## Bond-angle spread from the cation–cation peak width: limits and scaling

### The variance law

Two cations share one bridging oxygen. The bonds have lengths $r_1$ and $r_2$ and enclose the bridge angle $\theta$, so the cation–cation distance $D$ obeys

$$D^2=r_1^2+r_2^2-2r_1r_2\cos\theta .$$

The three variables $r_1,r_2,\theta$ are taken as mutually independent. Both bonds have mean $r$ and variance $s_r^2$; the angle has mean $\theta$ and variance $s_\theta^2$. Angles are in radians in all formulas. At the mean geometry $D=2r\sin(\theta/2)$, and the derivatives are

$$\frac{\partial D}{\partial r_1}=\frac{\partial D}{\partial r_2}=\frac{r(1-\cos\theta)}{2r\sin(\theta/2)}=\sin\frac{\theta}{2},\qquad
\frac{\partial D}{\partial\theta}=\frac{r^2\sin\theta}{2r\sin(\theta/2)}=r\cos\frac{\theta}{2}.$$

To first order in the fluctuations, independence makes the variances add:

$$s_D^2=2\sin^2\!\frac{\theta}{2}\,s_r^2+r^2\cos^2\!\frac{\theta}{2}\,s_\theta^2 .$$

Here $s_D$ is the standard deviation of the distance distribution itself, with instrumental broadening removed. A Gaussian peak has the full width at half height $W=2\sqrt{2\ln 2}\,s_D$. Solving for the angle spread gives

$$s_\theta=\frac{\sqrt{s_D^2-2\sin^2(\theta/2)\,s_r^2}}{r\cos(\theta/2)} .$$

### Dimensional analysis

The lengths $r,s_r,s_D$ and the pure numbers $\theta,s_\theta$ form four dimensionless groups: $s_r/r$, $s_D/r$, $\theta$ and $s_\theta$. Multiplying all three lengths by one factor leaves $s_\theta$ unchanged. Increasing $r$ alone, at fixed $s_r$, $s_D$ and $\theta$, lowers $s_\theta$ as $1/r$.

The ratio of the bond contribution to the angle contribution, both as standard deviations, is

$$\kappa=\sqrt2\,\tan\frac{\theta}{2}\,\frac{s_r}{r\,s_\theta}.$$

### Predicting the peak width

With this ratio, $s_D=r\cos(\theta/2)\,s_\theta\sqrt{1+\kappa^2}$. Expanding the root on either side of $\kappa=1$ gives

$$s_D\simeq r\cos\frac{\theta}{2}\,s_\theta\left(1+\frac{\kappa^2}{2}\right)\quad(\kappa\ll1),\qquad
s_D\simeq\sqrt2\,\sin\frac{\theta}{2}\,s_r\left(1+\frac{1}{2\kappa^2}\right)\quad(\kappa\gg1).$$

Small $s_r$, large $r$ or large $s_\theta$ leads to the first regime, in which the peak width measures the angle spread. The opposite changes lead to the second, in which it measures the bond spread. The crossover in each parameter follows from $\kappa=1$.

### Extracting the angle spread

For the inverse problem the control parameter is the bond share of the measured width,

$$q=\frac{\sqrt2\,\sin(\theta/2)\,s_r}{s_D},\qquad s_\theta=\frac{s_D}{r\cos(\theta/2)}\sqrt{1-q^2}.$$

A real solution requires $q\le1$, hence $s_D\ge\sqrt2\sin(\theta/2)\,s_r$. The two ends of the interval give

$$\sqrt{1-q^2}\simeq1-\frac{q^2}{2}\quad(q\ll1),\qquad
\sqrt{1-q^2}\simeq\sqrt{2(1-q)}\left(1-\frac{1-q}{4}\right)\quad(1-q\ll1).$$

Logarithmic differentiation shows how input errors propagate:

$$\frac{\partial\ln s_\theta}{\partial\ln s_D}=\frac{1}{1-q^2},\qquad
\frac{\partial\ln s_\theta}{\partial\ln s_r}=-\frac{q^2}{1-q^2}.$$

At the crossover $q^2=1/2$ a small relative error in $s_D$ is doubled. Both factors diverge as $q\to1$.

### Small and large bridge angles

Let $\Delta=s_D^2-2s_r^2$. Replacing $\sin^2(\theta/2)$ by $1-\cos^2(\theta/2)$ separates the angle dependence:

$$s_\theta^2=\frac{2s_r^2}{r^2}+\frac{\Delta}{r^2\cos^2(\theta/2)} .$$

**Small angle.** Since $1/\cos^2(\theta/2)\simeq1+\theta^2/4$,

$$s_\theta^2\simeq\frac{s_D^2}{r^2}+\frac{\Delta\,\theta^2}{4r^2}.$$

This limit assumes $s_r/r\ll\theta\ll1$ and $s_\theta\ll\theta$. The first condition follows from $D^2=(r_1-r_2)^2+4r_1r_2\sin^2(\theta/2)$: linearisation requires the first term to be small compared with the second.

**Nearly straight bridge.** Let $\eta=\pi-\theta\ll1$. The linear angle term is then proportional to $\eta$, so the quadratic term must be kept. For a signed deviation $y$ from the straight bridge, with mean $\eta$ and variance $s_\theta^2$,

$$D\simeq r_1+r_2-\frac{r\,y^2}{4}.$$

For Gaussian $y$, $\operatorname{Var}(y^2)=4\eta^2s_\theta^2+2s_\theta^4$. Therefore

$$\Delta\simeq r^2\left(\frac{\eta^2s_\theta^2}{4}+\frac{s_\theta^4}{8}\right),\qquad
s_\theta^2\simeq-\eta^2+\sqrt{\eta^4+\frac{8\Delta}{r^2}} .$$

The premises are $\eta,s_\theta\ll1$ and $s_r\ll r s_\theta$. The last one removes mixed terms of order $s_r^2(\eta^2+s_\theta^2)$. The two limits are

$$s_\theta\simeq\frac{2\sqrt\Delta}{r\eta}\left(1-\frac{\Delta}{r^2\eta^4}\right)\quad\left(\eta^2\gg\frac{\sqrt\Delta}{r}\right),$$

$$s_\theta\simeq\left(\frac{8\Delta}{r^2}\right)^{1/4}\left(1-\frac{r\eta^2}{4\sqrt{2\Delta}}\right)\quad\left(\eta^2\ll\frac{\sqrt\Delta}{r}\right).$$

The divergence of the linear formula is thus replaced by a finite value, and the scaling changes from $\Delta^{1/2}$ to $\Delta^{1/4}$. The linear and quadratic angle terms are equal at $\eta_\times=(\Delta/r^2)^{1/4}$, where $s_\theta=\sqrt2\,\eta_\times$.

### Finite angle spread at a general angle

For rigid bonds, $s_r=0$, and a Gaussian angle, the averages of $\sin(\theta/2)$ and $\cos\theta$ can be evaluated in closed form. The function $D=2r\sin(\theta/2)$ is continued over the whole Gaussian. With $u=e^{-s_\theta^2/4}$,

$$s_D^2=2r^2(1-u)(1+u\cos\theta)
= r^2\cos^2\!\frac{\theta}{2}\,s_\theta^2-\frac{1+3\cos\theta}{16}\,r^2s_\theta^4+\dots$$

The leading correction changes sign at $\cos\theta=-1/3$, or $\theta=$ 109°. Above this angle it broadens the peak beyond the linear result.

### Numbers for a model germania network

Consider a model network of Ge–O–Ge bridges with mean angle 132°. The assumed parameters are $r=$ 1.75 Å, $s_r=$ 0.04 Å and $s_D=$ 0.12 Å; the corresponding Gaussian full width is 0.283 Å. All results below belong to this model.

The bond share is $q=$ 0.431, and the angle spread is

$$s_\theta=\text{0.152 rad}=\text{8.72}^\circ .$$

Setting $s_r=0$ in the inversion would give 9.66°. The first correction, $1-q^2/2$, brings this to 8.76°. A small relative error in $s_D$ is multiplied by 1.23, and one in $s_r$ by −0.228. The slope with respect to the mean angle at fixed widths is

$$\frac{\partial s_\theta}{\partial\theta}=\frac{\Delta\tan(\theta/2)}{2r^2\cos^2(\theta/2)\,s_\theta},$$

which equals 0.163 degrees of spread per degree of mean angle.

Each row of the table varies one parameter and holds the others named there at their model values.

| Varied | Held fixed | Equal contributions at | Value |
|---|---|---|---|
| $s_\theta$ | $r,s_r,\theta$ | $\sqrt2\tan(\theta/2)s_r/r$ | 4.16° |
| $s_r$ | $r,s_\theta,\theta$ | $rs_\theta/[\sqrt2\tan(\theta/2)]$ | 0.0838 Å |
| $r$ | $s_r,s_\theta,\theta$ | $\sqrt2\tan(\theta/2)s_r/s_\theta$ | 0.835 Å |
| $\theta$ | $r,s_r,s_\theta$ | $2\arctan[rs_\theta/(\sqrt2s_r)]$ | 156° |
| $s_D$ | $s_r,\theta$ | $2\sin(\theta/2)s_r$ | 0.0731 Å |

The model has $\kappa=$ 0.477, so the angle contribution is the larger one. The smallest $s_D$ compatible with the assumed bond spread is 0.0517 Å.

The angle spread $s_\theta$ is plotted against $s_D$ for the full inversion, for rigid bonds and with the first correction, at fixed $\theta=$ 132°, $r=$ 1.75 Å and $s_r=$ 0.04 Å. For broad peaks the three curves draw together, and the first correction stays close to the full result down to about the point of equal contributions. Below it the full curve drops steeply towards zero at the smallest compatible $s_D$, while both approximations remain finite.

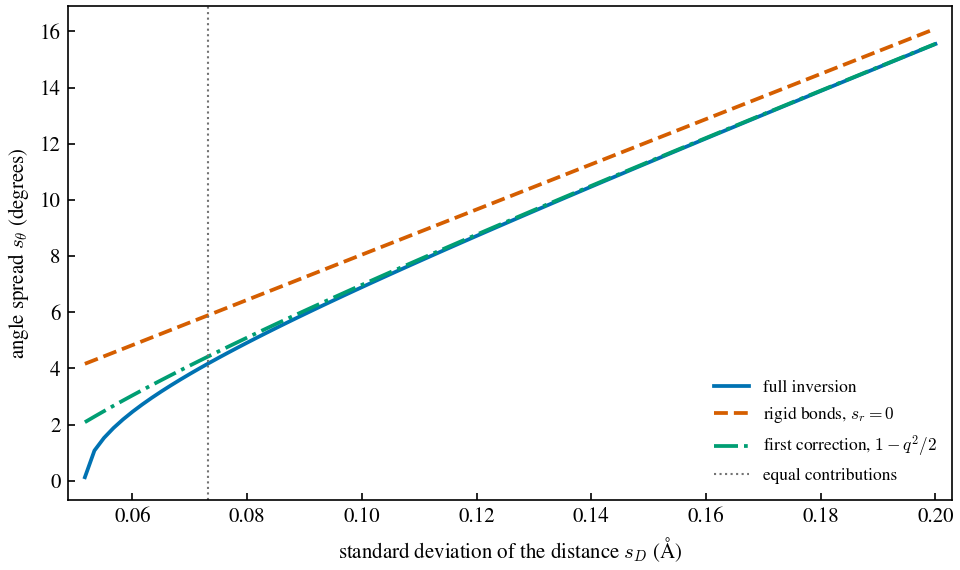

The estimated crossover to the quadratic angle regime lies at $\eta_\times=$ 14.1°, whereas the model has $\eta=$ 48°. It therefore lies on the linear side. At the extracted $s_\theta$, the leading rigid-bond correction raises the angular part of $s_D^2$ by 0.881 percent.